# Why a honeycomb layer with one $p_z$ orbital per site has no gap at half filling

The system is a model two-dimensional transistor channel: a flat honeycomb layer with one $p_z$ orbital on every site. Symmetry alone fixes that its two bands touch at the corner $K$ of the Brillouin zone. The derivation constructs the band representation, finds its content at $\Gamma$, $M$ and $K$, and then follows the consequences for the gap.

## 1. Premises and conventions

1. The layer is periodic and planar. Its point group about a hexagon centre is $D_{6h}$.
2. The orbitals are orthonormal, one $p_z$ per site, all with the positive lobe up.
3. Spin-orbit coupling is absent. Spin then doubles every level and is otherwise left out.
4. The Hamiltonian $H$ has hopping of finite range and commutes with all symmetry operations of the layer.

The lattice vectors are
$$\mathbf a_1=a(1,0),\qquad \mathbf a_2=a\left(\tfrac12,\tfrac{\sqrt3}{2}\right).$$
With the origin at a hexagon centre, the two sites of the cell are
$$\mathbf r_A=\tfrac13(\mathbf a_1+\mathbf a_2)=a\left(\tfrac12,\tfrac{\sqrt3}{6}\right),\qquad \mathbf r_B=-\mathbf r_A .$$
The reciprocal vectors obey $\mathbf b_i\cdot\mathbf a_j=2\pi\delta_{ij}$. The points used below are
$$\Gamma=(0,0),\qquad M=\tfrac12\mathbf b_2=\frac{2\pi}{\sqrt3\,a}(0,1),\qquad K=\frac{4\pi}{3a}(1,0).$$

The labels of $D_{6h}$ depend on the choice of in-plane axes. Here the twofold axes $C_2'$ pass through sites at opposite corners of the hexagon, and the axes $C_2''$ pass through midpoints of opposite edges.

## 2. From one orbital to a band representation

The operations that leave site $A$ in place form the site group $D_{3h}$. Let $z(g)=+1$ if $g$ keeps the layer normal, and $z(g)=-1$ if it reverses the normal. Under the site group the $p_z$ orbital is multiplied by $z(g)$:

| $D_{3h}$ | $E$ | $2C_3$ | $3C_2$ | $\sigma_h$ | $2S_3$ | $3\sigma_v$ |
|---|---|---|---|---|---|---|
| $z(g)$ | 1 | 1 | −1 | −1 | −1 | 1 |

This is the irreducible representation $A_2''$.

Translations and inversion carry this orbital to all other sites. The space spanned by these copies carries the induced representation, which is the band representation. Since every orbital has its positive lobe up, an operation $g$ about the origin acts as
$$g\,|\boldsymbol\rho\rangle=z(g)\,|g\boldsymbol\rho\rangle$$
for the orbital at site $\boldsymbol\rho$.

For $N_c$ cells, define the Bloch states of sublattice $s=A,B$ by
$$|\mathbf k,s\rangle=\frac1{\sqrt{N_c}}\sum_{\boldsymbol\rho\in s}e^{i\mathbf k\cdot\boldsymbol\rho}\,|\boldsymbol\rho\rangle .$$
Apply $g$ and rename $g\boldsymbol\rho$ as the summation variable. Because $\mathbf k\cdot\boldsymbol\rho=(g\mathbf k)\cdot(g\boldsymbol\rho)$,
$$g\,|\mathbf k,s\rangle=z(g)\,|g\mathbf k,gs\rangle .$$
The definition also gives, for a reciprocal vector $\mathbf G$,
$$|\mathbf k+\mathbf G,s\rangle=e^{i\mathbf G\cdot\mathbf r_s}|\mathbf k,s\rangle .$$

If $g\mathbf k=\mathbf k+\mathbf G$, then $g$ belongs to the little co-group of $\mathbf k$. It is represented by a 2 × 2 matrix $D(g)$ with trace
$$\chi_{\mathbf k}(g)=z(g)\sum_{s:\,gs=s}e^{i\mathbf G\cdot\mathbf r_s}.$$
A sublattice contributes to the trace only if $g$ maps it to itself.

## 3. The point Γ: $A_{2u}+B_{2g}$

At $\Gamma$ all phases equal one. Every operation either keeps or exchanges the sublattices, so the sum and the difference of $|\Gamma,A\rangle$ and $|\Gamma,B\rangle$ each carry a one-dimensional representation. The sum is multiplied by $z(g)$. The difference acquires a further minus sign when $g$ exchanges the sublattices.

The operations $C_6$, $C_2'$ and $i$ generate $D_{6h}$, so their characters identify the labels. $C_6$ and $i$ exchange the sublattices, while $C_2'$ keeps them.

| State | $C_6$ | $C_2'$ | $i$ | Label |
|---|---|---|---|---|
| sum | 1 | −1 | −1 | $A_{2u}$ |
| difference | −1 | −1 | 1 | $B_{2g}$ |

Exchanging the names $C_2'$ and $C_2''$ turns $B_{2g}$ into $B_{1g}$, because the difference has character $+1$ under a twofold axis through edge midpoints. $A_{2u}$ keeps its name.

## 4. The point M: one even and one odd state

The little co-group at $M$ is $D_{2h}$. It is abelian, so its irreducible representations are one-dimensional.

Inversion takes $M$ to $-M=M-\mathbf b_2$ and exchanges the sublattices. With $\mathbf G=-\mathbf b_2$ and $\mathbf b_2\cdot\mathbf r_A=2\pi/3$, the rule of section 2 gives
$$D(i)=\begin{pmatrix}0&e^{i\pi/3}\\ e^{-i\pi/3}&0\end{pmatrix}.$$
Its square is the identity and its trace is zero. The eigenvalues are therefore $+1$ and $-1$: one state is even and one is odd under inversion about the hexagon centre.

## 5. The point K: the two-dimensional $E''$

The little co-group at $K$ is $D_{3h}$. Its in-plane twofold axes are $C_2''$ axes, since $K$ points along $x$, towards an edge midpoint.

**Threefold rotation.** Rotation by $2\pi/3$ gives $C_3K=K-\mathbf b_1$. With $\mathbf b_1\cdot\mathbf r_A=2\pi/3$ and $\omega=e^{2\pi i/3}$,
$$D(C_3)=\begin{pmatrix}\omega^*&0\\0&\omega\end{pmatrix},\qquad \chi(C_3)=2\cos\frac{2\pi}{3}=-1 .$$

**Twofold axes and vertical mirrors.** These exchange the sublattices, so their characters vanish. For the mirror $\sigma:\ y\to-y$, which leaves $K$ unchanged,
$$D(\sigma)=\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

**Horizontal mirror.** It reverses $p_z$, so $D(\sigma_h)=-1$ times the identity. Hence $\chi(\sigma_h)=-2$ and $\chi(S_3)=+1$.

| $D_{3h}$ | $E$ | $2C_3$ | $3C_2$ | $\sigma_h$ | $2S_3$ | $3\sigma_v$ |
|---|---|---|---|---|---|---|
| $\chi_K$ | 2 | −1 | 0 | −2 | 1 | 0 |

The sum of squared characters over the 12 operations is $4+2+0+4+2+0=12$. This equals the order of the group, so the representation is irreducible. The characters are those of $E''$.

## 6. Degeneracy and the missing gap

The matrix $H(K)$ commutes with all $D(g)$. Commuting with $D(C_3)$, whose diagonal entries differ, makes $H(K)$ diagonal. Commuting with $D(\sigma)$ makes its two diagonal entries equal. Therefore
$$H(K)=E_K\begin{pmatrix}1&0\\0&1\end{pmatrix}.$$
The two bands $E_1(\mathbf k)\le E_2(\mathbf k)$ meet at $K$, whatever the hopping amplitudes that satisfy the premises.

Suppose now that an energy $\mu$ lies in a gap. No band crosses $\mu$, and the bands are continuous, so the number of bands below $\mu$ is the same at every $\mathbf k$. At $K$ that number is 0 or 2, because both energies coincide. Half filling (one electron per site, two per cell) would require the number 1. Hence half filling is gapless.

**Consequence for a gated channel.** A uniform field normal to the layer removes $\sigma_h$ and $i$, but keeps $C_3$ and $\sigma$. The degeneracy proof used these two operations, so within the two-orbital model such a field leaves the contact at $K$ intact. An energy offset $+\Delta$ on $A$ and $-\Delta$ on $B$ breaks $\sigma$ and splits the levels at $K$ by $2|\Delta|$.

## 7. The shape of the contact

Write $\mathbf k=K+\mathbf q$. The matrices $D(g)$ do not depend on $\mathbf q$, so symmetry requires
$$D(g)\,H(K+\mathbf q)\,D(g)^\dagger=H(K+g\mathbf q).$$
Finite-range hopping makes $H$ differentiable. Consider its part linear in $\mathbf q$:

- **Diagonal entries.** $C_3$ requires them to be unchanged when $\mathbf q$ is rotated by $2\pi/3$. A linear function with this property is zero.
- **Off-diagonal entry.** Write $H_{AB}=u\,(q_x+iq_y)+w\,(q_x-iq_y)$. The left side multiplies it by $\omega^*\omega^*=\omega$. Rotating $\mathbf q$ multiplies the first term by $\omega$ and the second by $\omega^*$. Hence $w=0$.
- **Mirror.** $\sigma$ requires $H_{BA}(\mathbf q)=H_{AB}(q_x,-q_y)$, so $u^*=u$.

The result to first order is
$$H=E_K+u\begin{pmatrix}0&q_x+iq_y\\q_x-iq_y&0\end{pmatrix},\qquad E=E_K\pm|u|\,|\mathbf q| .$$
For $u\neq0$ this is a Dirac cone with velocity $v=|u|/\hbar$. Inversion gives the same cone at $-K$.

## 8. Numerical illustration: a model channel

Take hopping $-t$ between nearest neighbours and $-t_2$ between second neighbours, with $t,t_2>0$ and zero on-site energy. The three vectors from an $A$ site to its $B$ neighbours give
$$H_{AB}=-t f,\qquad f(\mathbf k)=e^{-ik_ya/\sqrt3}+2e^{ik_ya/(2\sqrt3)}\cos\frac{k_xa}{2}.$$
The six second-neighbour phases sum to $|f|^2-3$, so
$$E_\pm=-t_2\left(|f|^2-3\right)\pm t|f| .$$
The values of $|f|$ are 3 at $\Gamma$, 1 at $M$ and 0 at $K$.

At $\Gamma$, $H_{AB}=-3t$ puts the sum below the difference. At $M$, $f=e^{i\pi/3}$, so the off-diagonal part of $H$ is $-t\,D(i)$ and the even state is lower.

The assumed parameters are $a=$ 0.25 nm, $t=$ 3 eV and $t_2=$ 0.1 eV. The energies are:

| Point | Lower state | Energy (eV) | Upper state | Energy (eV) |
|---|---|---|---|---|
| $\Gamma$ | $A_{2u}$ | −9.60 | $B_{2g}$ | 8.40 |
| $M$ | even | −2.80 | odd | 3.20 |
| $K$ | $E''$ | 0.300 | $E''$ | 0.300 |

Second-neighbour hopping makes the spectrum asymmetric, yet the levels at $K$ coincide.

To locate the Fermi level, use $E_K=3t_2$:
$$E_+-E_K=|f|\,(t-t_2|f|),\qquad E_--E_K=-|f|\,(t+t_2|f|).$$
Since $|f|\le3$ and $t>3t_2$ here, the upper band lies at or above $E_K$ and the lower band at or below it. Contact requires $f=0$. Three unit phases sum to zero when they are spaced by $2\pi/3$, which has the two solutions $K$ and $-K$ per Brillouin zone. At half filling the Fermi level is thus $E_K$.

The plot below shows both bands along $k_y=0$, from $\Gamma$ through $K$ to $k_x=2\pi/a$, a point equivalent to $M$, with $t=$ 3 eV and $t_2=$ 0.1 eV held fixed. Along this line the bands touch only at $K$; elsewhere the upper band lies above $E_K$ and the lower band below it.

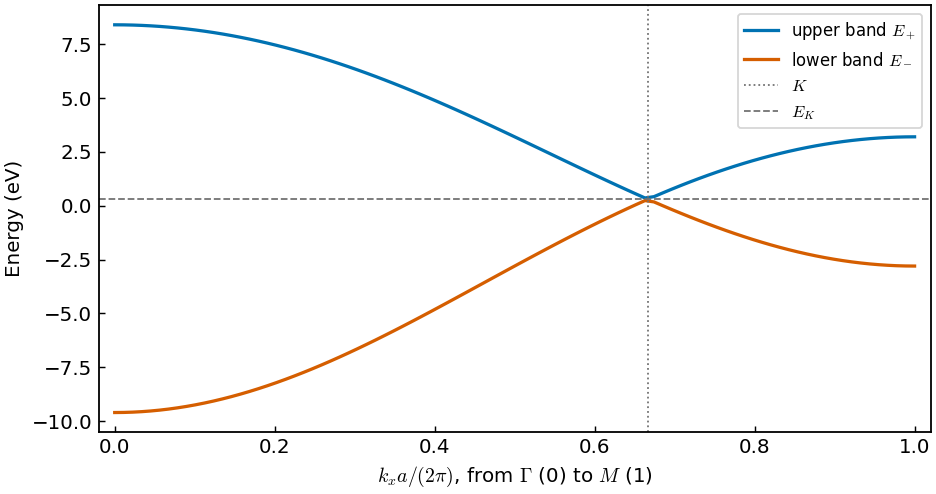

Expanding $f$ at $K$ gives
$$f\approx-\frac{\sqrt3\,a}{2}(q_x+iq_y),\qquad u=\frac{\sqrt3}{2}at,\qquad v=\frac{\sqrt3\,at}{2\hbar}.$$
The velocity is 9.87 × 10⁵ m/s.

Now let a gate add $n=$ 10¹² cm⁻² electrons at zero temperature. In the linear cone they fill a disc of radius $k_F$ at each of two points, with two spins:
$$n=4\,\frac{\pi k_F^2}{(2\pi)^2}=\frac{k_F^2}{\pi},\qquad k_F=\sqrt{\pi n},\qquad E_F-E_K=\hbar v\sqrt{\pi n}.$$
This gives $k_F=$ 0.177 nm⁻¹ and a Fermi level 115 meV above the contact. The full expression for $E_+$ at $\mathbf q=(k_F,0)$ gives 114 meV above $E_K$. In this model channel, the gate moves the Fermi level away from half filling without crossing a gap.